# Optimum filter time for threshold endpoint detection on a ramp

**The result under comment.** During the clearing step of a polysilicon etch the SiF emission intensity falls along a ramp of slope magnitude $m$. It is sampled every $\Delta t$ with white noise of standard deviation $s$ per sample, smoothed by an exponential filter of time constant $T\gg\Delta t$, and compared with a threshold. Without lag correction, the mean-square timing error and its minimiser are

$$D(T)=T^2+\frac{s^2\,\Delta t}{2Tm^2},\qquad T_*=\left(\frac{s^2\,\Delta t}{4m^2}\right)^{1/3},\qquad D(T_*)=3T_*^2 .$$

The comments below first fix what "timing error" means, then derive the result twice.

## Comments on the statement

**On "falls along a ramp".** Let $h$ be the threshold and $t_c$ the time at which the noise-free intensity reaches it. Near the threshold the model signal is

$$y(t)=h-m(t-t_c)+n(t),\qquad m>0,$$

where $n$ has mean zero. The intensity is normalised to its value before clearing, so $y$, $h$ and $s$ are pure numbers and $m$ is an inverse time. Then $s^2\Delta t/m^2$ is the cube of a time, which is why a cube root appears in $T_*$.

**On "timing error".** Let $z(t)$ be the filtered signal. Draw a line of slope $-m$ through the point $(t,z(t))$. It meets the threshold at the projected time

$$\hat t=t+\frac{z(t)-h}{m}.$$

The timing error is $e=\hat t-t_c$. Evaluated at $t=t_c$, it is the level error of the filtered signal at the true crossing, $z(t_c)-h$, divided by the slope magnitude. Positive $e$ means late. This definition turns level into time by an exact linear relation, so it needs no expansion in small noise. The time at which a noisy trace first touches the threshold is a different random variable, treated near the end.

**On "without lag correction".** A filter that averages the past of a falling signal reads too high, so $e$ has a positive mean. That mean is left in the estimate and counts as error. Since the noise has mean zero, the cross term between lag and noise vanishes, and

$$D=\langle e^2\rangle=(\text{lag})^2+\frac{\operatorname{var}z}{m^2}.$$

Both derivations compute these two terms.

## First derivation: weights on the samples

**Which filter is meant.** At sample times $t_k=k\,\Delta t$ the filter is

$$z_k=q\,z_{k-1}+(1-q)\,y_k,\qquad q=e^{-\Delta t/T}.$$

The newest sample enters the output at once. Repeated substitution, for a filter that has run long enough to forget its starting value, gives

$$z_k=\sum_{j=0}^{\infty}w_j\,y_{k-j},\qquad w_j=(1-q)q^j,\qquad \sum_j w_j=1 .$$

**Where the lag comes from.** The sample of age $j\Delta t$ was taken when the ramp stood higher by $mj\Delta t$. The mean output therefore exceeds the current noise-free signal by $m\ell\,\Delta t$, where $\ell$ is the mean age in samples:

$$\ell=\sum_j j\,w_j=\frac{q}{1-q}.$$

Dividing the excess by $m$ gives a lag of $\ell\,\Delta t$. It does not depend on the slope.

**Where the noise term comes from.** The samples have uncorrelated noise of variance $s^2$, so variances add with squared weights:

$$\operatorname{var}z=s^2\sum_j w_j^2=s^2\,\frac{(1-q)^2}{1-q^2}=s^2\,\frac{1-q}{1+q}.$$

From $q=\ell/(1+\ell)$ one finds $1-q=1/(1+\ell)$ and $1+q=(1+2\ell)/(1+\ell)$. Hence $\operatorname{var}z=s^2/(1+2\ell)$, and for any ratio of $T$ to $\Delta t$

$$D=\ell^2\,\Delta t^2+\frac{s^2}{m^2}\,\frac{1}{1+2\ell}.$$

**How the long filter time enters.** Put $x=\Delta t/T$. Then

$$\ell=\frac{1}{e^{x}-1}=\frac1x-\frac12+O(x),\qquad \frac{1}{1+2\ell}=\tanh\frac x2=\frac x2+O(x^3).$$

To leading order in $x$ the lag is $T$ and the noise variance is $s^2\Delta t/(2T)$. Therefore

$$D(T)=T^2+\frac{s^2\,\Delta t}{2Tm^2}.$$

**The minimum, with the second derivative.** Differentiation gives

$$D'(T)=2T-\frac{s^2\,\Delta t}{2m^2T^2},\qquad D''(T)=2+\frac{s^2\,\Delta t}{m^2T^3}>0 .$$

The function is convex for $T>0$, so the zero of $D'$ is its global minimum:

$$T_*^3=\frac{s^2\,\Delta t}{4m^2}.$$

Substituting $s^2\Delta t/m^2=4T_*^3$ into $D$ gives $D(T_*)=T_*^2+2T_*^2=3T_*^2$.

**What the leading order leaves out.** The sampled expression can be minimised without approximation. Setting its derivative with respect to $\ell$ to zero gives

$$\ell(1+2\ell)^2=\rho,\qquad \rho=\frac{s^2}{m^2\Delta t^2}.$$

The left side rises from zero without bound, so there is one root, and $D$ falls before it and rises after it. With $u=\ell+\tfrac12$ the condition reads $4u^3-2u^2=\rho$. Let $u_0=(\rho/4)^{1/3}=T_*/\Delta t$. Then

$$u=u_0\left(1-\frac1{2u}\right)^{-1/3}=u_0+\frac16+O\!\left(\frac1{u_0}\right).$$

The filter time belonging to $u$ is

$$\frac{T}{\Delta t}=\frac{1}{\ln(1+1/\ell)}=\left[\ln\frac{u+\frac12}{u-\frac12}\right]^{-1}=u+O\!\left(\frac1u\right).$$

The minimiser for the sampled filter is therefore $T_*+\Delta t/6$, up to terms of order $\Delta t^2/T_*$.

## Second derivation: frequency response and an inequality

**Replacing samples by continuous noise.** Take a smooth weight $g(v)$ that changes little during $\Delta t$. The weighted sum of sample noises $\sum_j g(j\Delta t)\,n_j\,\Delta t$ has variance

$$s^2\,\Delta t\sum_j g(j\Delta t)^2\,\Delta t\;\longrightarrow\;s^2\,\Delta t\int g(v)^2\,dv .$$

Continuous noise with $\langle n(t)n(t')\rangle=S\,\delta(t-t')$ gives $S\int g^2\,dv$. The two agree if

$$S=s^2\,\Delta t .$$

Here $S$ is the two-sided spectral density, with frequency integrals taken over $d\omega/2\pi$ from $-\infty$ to $\infty$.

**The filter as a differential equation.** The continuous filter obeys $T\dot z=-z+y$. An input $e^{pt}$ with $\operatorname{Re}p>-1/T$ produces the steady output

$$\frac{e^{pt}}{1+pT}.$$

At $p=i\omega$ this defines the frequency response $H(\omega)=1/(1+i\omega T)$.

**A ramp has no single frequency; how does $H$ give its lag?** The input $t$ is the derivative of $e^{pt}$ with respect to $p$ at $p=0$. The filter is linear and its impulse response $e^{-v/T}/T$ has finite moments, so the derivative may be taken on the output too:

$$\left.\frac{\partial}{\partial p}\,\frac{e^{pt}}{1+pT}\right|_{p=0}=t-T .$$

A constant passes unchanged because $H(0)=1$. The ramp $h-m(t-t_c)$ thus emerges as $h-m(t-T-t_c)$. It is the same ramp, later by $T$.

**The noise from its spectrum.** The output variance is the integral of the filtered spectral density:

$$\operatorname{var}z=S\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\frac{1}{1+\omega^2T^2}=\frac{S}{2T}=\frac{s^2\,\Delta t}{2T}.$$

The projected time consequently has mean-square error

$$D(T)=T^2+\frac{B}{T},\qquad B=\frac{s^2\,\Delta t}{2m^2}.$$

**The minimum without differentiation.** Split the noise term into two equal parts and use the inequality between arithmetic and geometric means for three positive numbers:

$$T^2+\frac{B}{2T}+\frac{B}{2T}\;\ge\;3\left(T^2\cdot\frac{B}{2T}\cdot\frac{B}{2T}\right)^{1/3}=3\left(\frac{B}{2}\right)^{2/3}.$$

The split into halves makes $T$ cancel from the product, so the right side is a fixed lower bound. Equality holds exactly when the three terms are equal, that is, when $T^2=B/(2T)$. Hence

$$T_*^3=\frac B2=\frac{s^2\,\Delta t}{4m^2},\qquad D(T_*)=3T_*^2 .$$

The equality condition also shows how the error divides at the optimum: one third is squared lag and two thirds are noise.

## What each route assumes

**Shared premises.** The noise-free signal is linear over the part of the past that the filter remembers. The noise has mean zero, constant variance, and no correlation between samples. The slope used in the projection is the true one. The lag is not subtracted, and early and late errors are weighted alike by their squares. Neither route needs a Gaussian distribution.

**The first route.** It assumes equally spaced samples and a filter that uses the newest sample without delay. Its sampled expression for $D$ holds for every positive $T/\Delta t$. The condition $T\gg\Delta t$ enters when the lag and variance are reduced to their leading terms.

**The second route.** It assumes $T\gg\Delta t$ from the start, because the sampled noise is replaced by continuous white noise. It also uses linearity and time invariance of the filter, so that the response to exponentials determines the response to the ramp.

## Comments on using the result

**Numbers for a model etch.** Let the emission be sampled every 0.01 s. The slope magnitude is assumed to be 0.02 s$^{-1}$ and the noise per sample is assumed to be 0.05, both for intensity normalised to 1 before clearing. Then

$$T_*=0.250\ \text{s},\qquad \sqrt{D(T_*)}=0.433\ \text{s}.$$

The minimiser of the sampled expression is 0.2516 s. It exceeds $T_*$ by 0.16 of a sampling interval, in line with the shift of one sixth.

**Has the filter reached its steady lag?** Let the ramp start at $t_s$ from a constant level. Convolution with $e^{-v/T}/T$ gives the lag at a later time $t$ as

$$T\left[1-e^{-(t-t_s)/T}\right].$$

In the model etch the threshold is set at 0.7. The ramp takes 15 s to reach it from 1, which is 60 filter times. The exponential is then below $10^{-20}$, and the steady lag applies.

**How costly is a wrong filter time?** Put $T=rT_*$. Substitution gives

$$\frac{D(rT_*)}{D(T_*)}=\frac13\left(r^2+\frac2r\right).$$

For the model etch:

| $T/T_*$ | lag (s) | rms noise part (s) | rms error (s) |
|---|---|---|---|
| 1/2 | 0.125 | 0.500 | 0.515 |
| 1 | 0.250 | 0.354 | 0.433 |
| 2 | 0.500 | 0.250 | 0.559 |

Halving the filter time multiplies the mean-square error by $17/12$, and doubling it multiplies the error by $5/3$. Of these two departures, the longer filter costs more.

The rms timing error $\sqrt{D(T)}$ is plotted against the filter time $T$ with its lag and noise parts, for $\Delta t=0.01$ s, $m=0.02$ s$^{-1}$ and $s=0.05$. The total has a shallow minimum at $T_*$, where the noise part is still larger than the lag. The two parts become equal only at a longer filter time.

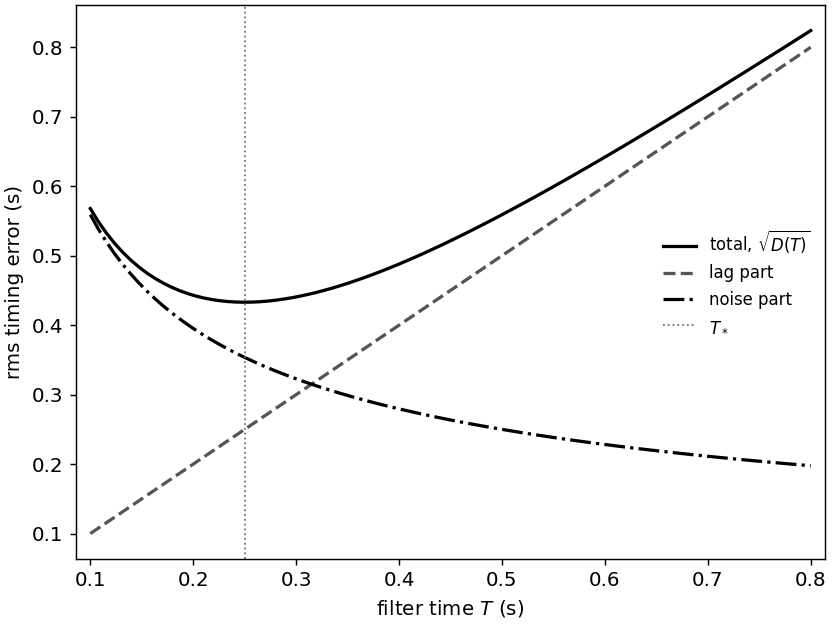

**Does faster sampling help?** The noise enters through $s^2\Delta t$. If $s$ stays fixed while $\Delta t$ shrinks, $T_*$ falls as $\Delta t^{1/3}$ and the rms error falls with it. If instead $s^2$ grows as $1/\Delta t$, the product is constant, and neither $T_*$ nor the error changes while $T_*\gg\Delta t$.

**What if the lag is subtracted?** The corrected estimate $\hat t-T$ has mean-square error $s^2\Delta t/(2Tm^2)$. This decreases for all $T$, so on an unlimited ramp there is no finite optimum. The cube-root rule belongs to the uncorrected estimate.

**Why not call the noise small and use the first crossing?** At $T_*$ the rms noise part of the timing error is $\sqrt2\,T_*$, by the two-thirds share found above. The filtered noise has correlation $e^{-|\tau|/T}$ at separation $\tau$. Over a time $\sqrt2\,T_*$ its correlation drops to 0.243. The noise therefore cannot be treated as frozen while the ramp crosses the threshold, and the first crossing cannot be replaced by the projected time at this optimum.

**Which way does the first crossing differ?** Use the continuous description with Gaussian noise and a ramp extended indefinitely into the past. Let $t_f$ be the first time at which $z\le h$. If $z(t)\le h$ at some time $t$, the first crossing has already occurred, so

$$P(t_f\le t)\ \ge\ P\big(z(t)\le h\big)=P\big(e\le t-t_c\big).$$

The last equality holds because $z(t)\le h$ means $\hat t\le t$, and because the distribution of $e$ does not depend on $t$. The first crossing is thus at least as likely as the projected time to lie before any given instant, and its mean delay is at most $T$.

**Does the cube root survive for the first crossing?** Measure time from $t_c$ in units of $T$, as $\theta=(t-t_c)/T$, and write the filtered noise as $mT\,X(\theta)$. With $W$ a standard Wiener process, the filter equation becomes

$$dX=-X\,d\theta+\sqrt{\kappa}\,dW,\qquad \kappa=\frac{s^2\,\Delta t}{m^2T^3},$$

and the crossing condition becomes $X\le\theta-1$. Only $\kappa$ remains as a parameter, so the mean-square error of the first crossing has the form $T^2G(\kappa)$. At fixed $s^2\Delta t/m^2$ it is proportional to $\kappa^{-2/3}G(\kappa)$. If this has a minimum at $\kappa_*$, the best filter time is

$$T=\left(\frac{s^2\,\Delta t}{\kappa_*\,m^2}\right)^{1/3}.$$

For the projected time $G=1+\kappa/2$, which gives $\kappa_*=4$ and returns $T_*$. For the first crossing the power one third stays, while the number $\kappa_*$ has to come from its own distribution.